# Equivalent isothermal time of a reflow peak for scallop growth

A Cu pad under a Sn-Ag bump carries intermetallic scallops that grow while the solder is liquid. This page replaces one reflow peak by a hold at the peak temperature that gives the same growth, and then adds up $n$ identical reflows. The result is derived twice, by an integral over time and by a Laplace transform in the superheat.

## Premises and notation

The mean scallop radius is $R$, and its cube grows at a rate that depends on temperature alone:

$$\frac{d(R^3)}{dt}=k(T),\qquad k(T)=k_0\,e^{-Q/(R_gT)}\quad\text{(liquid solder)},\qquad k=0\quad\text{(solid solder)}.$$

Here $Q>0$ is a molar activation energy, $R_g$ the gas constant and $T$ the absolute temperature. The prefactor $k_0$ has the unit of volume per time.

Time $t$ is counted from the peak. The temperature follows a parabola throughout the molten interval,

$$T(t)=T_p-\tfrac12 a t^2,\qquad |t|\le t_m ,$$

with $a>0$ the size of the second derivative of $T$. The solder melts and freezes at the same temperature $T_m$. With the superheat $\Delta=T_p-T_m>0$, the interval ends at $t_m=\sqrt{2\Delta/a}$.

The equivalent time $t_{eq}$ is defined by equal growth of $R^3$:

$$k(T_p)\,t_{eq}=\int_{-t_m}^{t_m}k(T(t))\,dt .$$

Because $k$ does not contain $R$, this time is the same for a small and a large scallop.

Two abbreviations carry the rest of the page:

$$\beta=\frac{Q}{R_gT_p^2},\qquad \theta=\beta\Delta=\frac{Q\,(T_p-T_m)}{R_gT_p^2}.$$

The first is the slope of $\ln k$ against $T$ at the peak. The second is the fall of $\ln k$ from peak to melting temperature, computed with that slope.

## Result

With $\ln k$ taken as linear in $T$ below the peak,

$$\boxed{\,t_{eq}=T_p\sqrt{\frac{2\pi R_g}{Qa}}\;\operatorname{erf}\sqrt\theta\,}$$

where $\operatorname{erf}z=\frac{2}{\sqrt\pi}\int_0^z e^{-x^2}dx$. For a peak that is narrow within the molten interval, $\theta\gg1$, the error function tends to 1 and the hold lasts

$$t_G=T_p\sqrt{\frac{2\pi R_g}{Qa}} .$$

After $n$ identical reflows from a starting radius $R_0$,

$$R_n^3=R_0^3+n\,k(T_p)\,t_{eq},$$

so that $R_n\propto n^{1/3}$ when $R_0^3$ is negligible beside the growth term.

## Derivation A: integral over time

**Step 1: the rate near the peak.** The Arrhenius exponent contains the difference

$$\frac1T-\frac1{T_p}=\frac{T_p-T}{T_pT}=\frac{a t^2}{2T_pT}.$$

Replacing $T$ by $T_p$ in the last denominator is the linearisation named above. It gives

$$\frac{k(T(t))}{k(T_p)}=e^{-\beta a t^2/2}.$$

**Step 2: a dimensionless time.** The definition of the equivalent time becomes

$$t_{eq}=\int_{-t_m}^{t_m}e^{-\beta a t^2/2}\,dt .$$

Put $x=t\sqrt{\beta a/2}$. The upper limit turns into $t_m\sqrt{\beta a/2}=\sqrt{\beta\Delta}=\sqrt\theta$, and

$$t_{eq}=\sqrt{\frac{2}{\beta a}}\int_{-\sqrt\theta}^{\sqrt\theta}e^{-x^2}dx
=\sqrt{\frac{2\pi}{\beta a}}\;\operatorname{erf}\sqrt\theta .$$

Inserting $\beta=Q/(R_gT_p^2)$ yields the boxed formula.

**Step 3: the narrow peak.** For $\theta\to\infty$ the integral runs over the whole axis. Its square is a plane integral, which polar coordinates evaluate:

$$\left(\int_{-\infty}^{\infty}e^{-x^2}dx\right)^2=\int_0^{2\pi}d\varphi\int_0^\infty e^{-r^2}r\,dr=\pi .$$

Hence $\operatorname{erf}\sqrt\theta\to1$ and $t_{eq}\to t_G$.

**Step 4: repeated reflows.** Each reflow adds $k(T_p)\,t_{eq}$ to $R^3$, whatever the radius at its start. The sum of $n$ equal increments is $n\,k(T_p)\,t_{eq}$, which gives the growth law for $R_n$.

## Derivation B: Laplace transform in the superheat

This route sorts the molten time by temperature and treats the growth as a function of how far the peak rises above melting.

**Step 1: time spent at each temperature.** Consider a family of parabolic peaks with the same $a$ and $T_m$ but a variable superheat $y$. Let $s=T-T_m$. On either side of the peak $|t|=\sqrt{2(y-s)/a}$, so each side spends the time $ds/\sqrt{2a(y-s)}$ between $s$ and $s+ds$. Both sides together spend

$$\sqrt{\frac2a}\,\frac{ds}{\sqrt{y-s}} .$$

**Step 2: growth as a convolution.** The linearised rate is $k_m e^{\beta s}$ with $k_m=k(T_p)\,e^{-\beta\Delta}$. The constants $\beta$ and $k_m$ belong to the actual peak and stay fixed over the family. One reflow with superheat $y$ then adds to $R^3$ the amount

$$G(y)=k_m\sqrt{\frac2a}\;g(y),\qquad g(y)=\int_0^y\frac{e^{\beta s}}{\sqrt{y-s}}\,ds .$$

**Step 3: transform.** The Laplace transform of a convolution is the product of the transforms. For $\operatorname{Re}p>\beta$,

$$\hat g(p)=\int_0^\infty e^{-py}g(y)\,dy=\frac{1}{p-\beta}\sqrt{\frac{\pi}{p}} .$$

The second factor is $\int_0^\infty e^{-py}y^{-1/2}dy=\Gamma(\tfrac12)\,p^{-1/2}$. Euler's reflection formula gives $\Gamma(\tfrac12)^2=\pi/\sin(\pi/2)=\pi$.

**Step 4: inversion.** The inverse is $\frac{1}{2\pi i}\int e^{py}\hat g(p)\,dp$ along a vertical line to the right of $\beta$. Place the branch cut of $\sqrt p$ on the negative real axis and close the contour to the left. The large arcs vanish by Jordan's lemma, since $\hat g$ falls as $|p|^{-3/2}$. A circle of radius $\epsilon$ about the branch point contributes a term of order $\sqrt\epsilon$, which also vanishes. A pole and the two sides of the cut remain.

- The pole at $p=\beta$ has the residue $\sqrt{\pi/\beta}\;e^{\beta y}$.
- On the cut $p=-x$ and $\sqrt p=\pm i\sqrt x$, with the upper sign above the cut. The difference of the two sides contributes $-C(y)/\sqrt\pi$, where

$$C(y)=\int_0^\infty\frac{e^{-xy}}{\sqrt x\,(x+\beta)}\,dx .$$

**Step 5: the cut integral.** Multiply by $e^{-\beta y}$ and differentiate. The factor $x+\beta$ cancels:

$$\frac{d}{dy}\left[e^{-\beta y}C(y)\right]=-e^{-\beta y}\int_0^\infty\frac{e^{-xy}}{\sqrt x}\,dx=-e^{-\beta y}\sqrt{\frac{\pi}{y}} .$$

The bracket vanishes for $y\to\infty$. Integration from $y$ to infinity, with $u=z^2/\beta$, gives

$$e^{-\beta y}C(y)=\sqrt\pi\int_y^\infty\frac{e^{-\beta u}}{\sqrt u}\,du=\frac{\pi}{\sqrt\beta}\,\operatorname{erfc}\sqrt{\beta y},$$

where $\operatorname{erfc}z=\frac{2}{\sqrt\pi}\int_z^\infty e^{-x^2}dx$.

**Step 6: assembly.** Pole and cut add up to

$$g(y)=\sqrt{\frac{\pi}{\beta}}\;e^{\beta y}\left[1-\operatorname{erfc}\sqrt{\beta y}\right]=\sqrt{\frac{\pi}{\beta}}\;e^{\beta y}\operatorname{erf}\sqrt{\beta y} .$$

The last equality holds because $\int_0^\infty e^{-x^2}dx=\tfrac12\Gamma(\tfrac12)=\tfrac12\sqrt\pi$. For the actual peak $y=\Delta$ and $k_me^{\beta\Delta}=k(T_p)$, so

$$G(\Delta)=k(T_p)\sqrt{\frac{2\pi}{a\beta}}\;\operatorname{erf}\sqrt\theta .$$

Division by $k(T_p)$ reproduces the boxed formula. The pole alone gives $t_G$. The cut subtracts the fraction $\operatorname{erfc}\sqrt\theta$, which is the growth that the parabola's wings below $T_m$ would have added.

**Step 7: repeated reflows.** The increment $G(\Delta)$ depends on the temperature profile and not on $R$. Thus $n$ identical profiles give $R_n^3-R_0^3=nG(\Delta)$, and $R_n=[nG(\Delta)]^{1/3}$ for $R_0=0$.

## What each route assumes

**Both routes** assume that:

- $R^3$ grows at a rate that depends on $T$ alone, with the same $k_0$ and $Q$ in every reflow;
- growth stops when the solder is solid;
- melting and freezing occur at the same $T_m$;
- $\ln k$ is linear in $T$ between $T_m$ and $T_p$, with the slope taken at the peak.

**Route A** further assumes one parabola, symmetric about the peak. Its integral follows the temperature in the order in which it occurs.

**Route B** assumes the total time spent at each temperature, not the order of the temperatures. It also continues the linearised rate to every superheat $y>0$, as a mathematical device for the transform. If heating and cooling have different curvatures $a_1$ and $a_2$, the time at each temperature keeps its form in Step 1, and the result holds with

$$\frac1{\sqrt a}\;\to\;\frac12\left(\frac1{\sqrt{a_1}}+\frac1{\sqrt{a_2}}\right).$$

**The error of the shared linearisation can be bounded.** Without it, the exponent is $-\beta(T_p-T)\,T_p/T$. Since $T_m\le T\le T_p$, the factor $T_p/T$ lies between 1 and $T_p/T_m$. The equivalent time of the full Arrhenius law therefore lies between the boxed formula and the same formula with $\beta$ replaced by $\beta'=\beta T_p/T_m$. In the second expression the prefactor is smaller by $\sqrt{T_m/T_p}$, while the error function is larger. The boxed formula thus overestimates the equivalent time, by a fraction of its own value that is below

$$1-\sqrt{T_m/T_p}$$

for every positive $Q$.

## When the peak counts as narrow

The parameter $\theta$ does not contain $a$. A faster parabola between the same two temperatures shortens the growth and the molten interval by the same factor, so it does not make the peak narrower within that interval.

The relation to the molten time $t_L=2t_m$ makes this visible. From $a=8\Delta/t_L^2$ follows

$$t_{eq}=t_L\,\frac{\sqrt\pi}{2}\,\frac{\operatorname{erf}\sqrt\theta}{\sqrt\theta},\qquad \frac{t_G}{t_L}=\frac12\sqrt{\frac{\pi}{\theta}} .$$

For $\theta\to0$ the first expression tends to $t_L$: the rate is then uniform over the molten interval. The second shows that $t_G$ exceeds the whole molten time when $\theta<\pi/4$. In that range the error function must stay in the formula.

Step 3 of Derivation A, the passage to a narrow peak, is shown here by $t_{eq}$ and $t_G$, both divided by the molten time $t_L$ and plotted against $\theta$, the only parameter left in these ratios. The two curves merge at large $\theta$. To the left of $\theta=\pi/4$, $t_G$ rises above the whole molten time, while $t_{eq}$ stays below it.

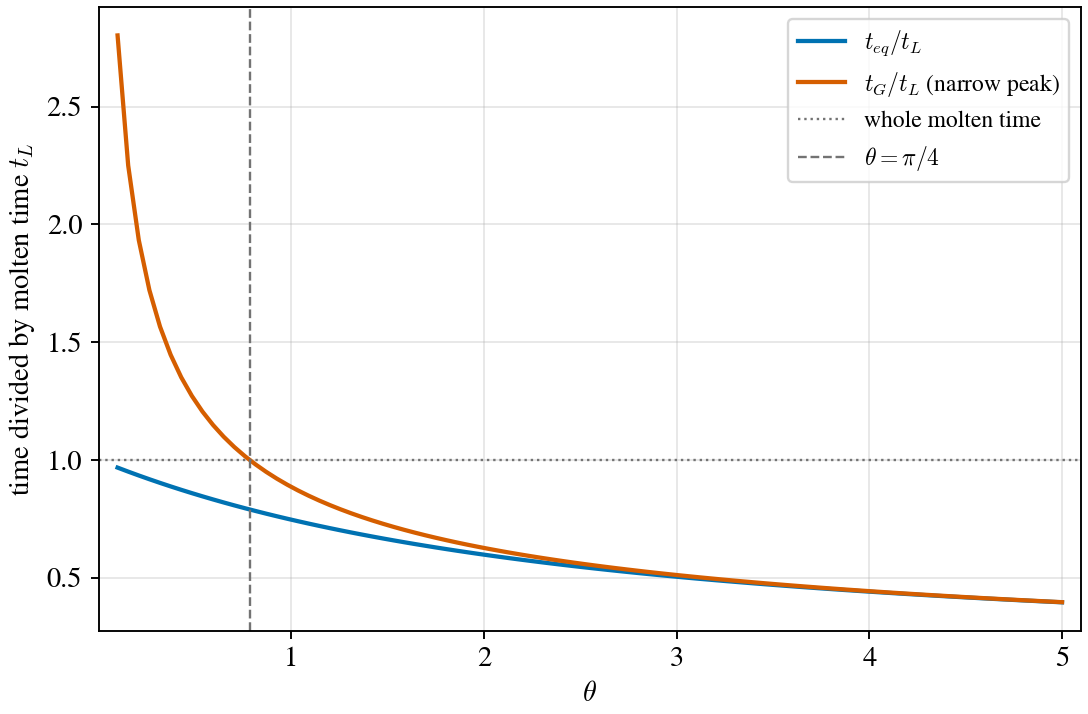

## Worked model bump

The numbers below describe a model bump of the Cu/Sn-Ag kind. The profile is given: $T_p$ = 520 K and $a$ = 0.06 K/s². The assumed parameters are $T_m$ = 490 K, $Q$ = 30 kJ/mol and $k_0$ = 100 µm³/s. All results are those of the model.

**One reflow.** The procedure has four steps.

1. The superheat is 30 K, and the solder is liquid for $t_L$ = 63.2 s.
2. The slope of $\ln k$ is $\beta$ = 0.0133 K⁻¹, so $\theta$ = 0.400. This is below $\pi/4$.
3. The formula without the error function would give $t_G$ = 88.6 s, longer than the time for which the solder is liquid.
4. With $\operatorname{erf}\sqrt\theta$ = 0.629, the equivalent hold at the peak temperature lasts $t_{eq}$ = 55.7 s.

Numerical integration of the full Arrhenius law over the same parabola gives 55.5 s. The lower end of the bracket derived above is 55.3 s. The bound on the fractional overestimate is 2.9 %, and the actual overestimate is 0.41 %.

**Condition for dropping the error function.** Suppose the cut term may remove at most 1 % of the growth. Solving $\operatorname{erfc}\sqrt\theta$ for this tolerance gives $\theta$ = 3.32. At the same $T_p$ and $T_m$ this requires an activation energy of at least 249 kJ/mol, above the value assumed for the model bump.

**A hold at another temperature.** A hold at $T_h>T_m$ gives the same growth if it lasts

$$t_h=t_{eq}\exp\left[\frac{Q}{R_g}\left(\frac1{T_h}-\frac1{T_p}\right)\right].$$

For a hold at 500 K this is 73.6 s.

**Three to ten reflows.** At the peak, $k(T_p)$ = 0.0969 µm³/s, and each reflow adds 5.40 µm³ to $R^3$. The last column starts from an assumed radius $R_0$ = 0.5 µm.

| Reflows $n$ | $R_n$ in µm, $R_0=0$ | $R_n$ in µm, assumed $R_0$ |
|---|---|---|
| 3 | 2.53 | 2.54 |
| 5 | 3.00 | 3.01 |
| 7 | 3.36 | 3.36 |
| 10 | 3.78 | 3.78 |

From the third to the tenth reflow the radius grows by the factor $(10/3)^{1/3}$ = 1.49, if $R_0=0$. This ratio contains neither $Q$ nor $k_0$.

A finite starting radius multiplies $R_n$ by $(1+\epsilon_n)^{1/3}$, with $\epsilon_n=R_0^3/[n\,k(T_p)\,t_{eq}]$. Since the cube root is concave, the fractional change is at most $\epsilon_n/3$. After three reflows the model bump has $\epsilon_3/3$ = 0.26 %, and the bound falls as $1/n$ with further reflows.

## Sensitivity to the profile

**Curvature.** At fixed $T_p$ and $T_m$, $t_{eq}\propto a^{-1/2}$. With $R_0=0$ this gives $R_n\propto a^{-1/6}$. Doubling the curvature multiplies the radius by 0.891.

**Peak temperature.** At fixed $a$ and $T_m$, the function $G(y)$ of Derivation B gives the effect of a small overshoot. Its logarithmic derivative at $y=\Delta$ is

$$\frac{d\ln G}{dy}=\beta+\frac{\beta\,e^{-\theta}}{\sqrt{\pi\theta}\,\operatorname{erf}\sqrt\theta} .$$

The first term comes from the higher rate at the peak, the second from the longer equivalent time. For the model bump the sum is 2.6 % per kelvin in the growth of $R^3$, of which the first term supplies 1.3 % per kelvin. With $R_0=0$ the fractional change of the radius is one third of the sum.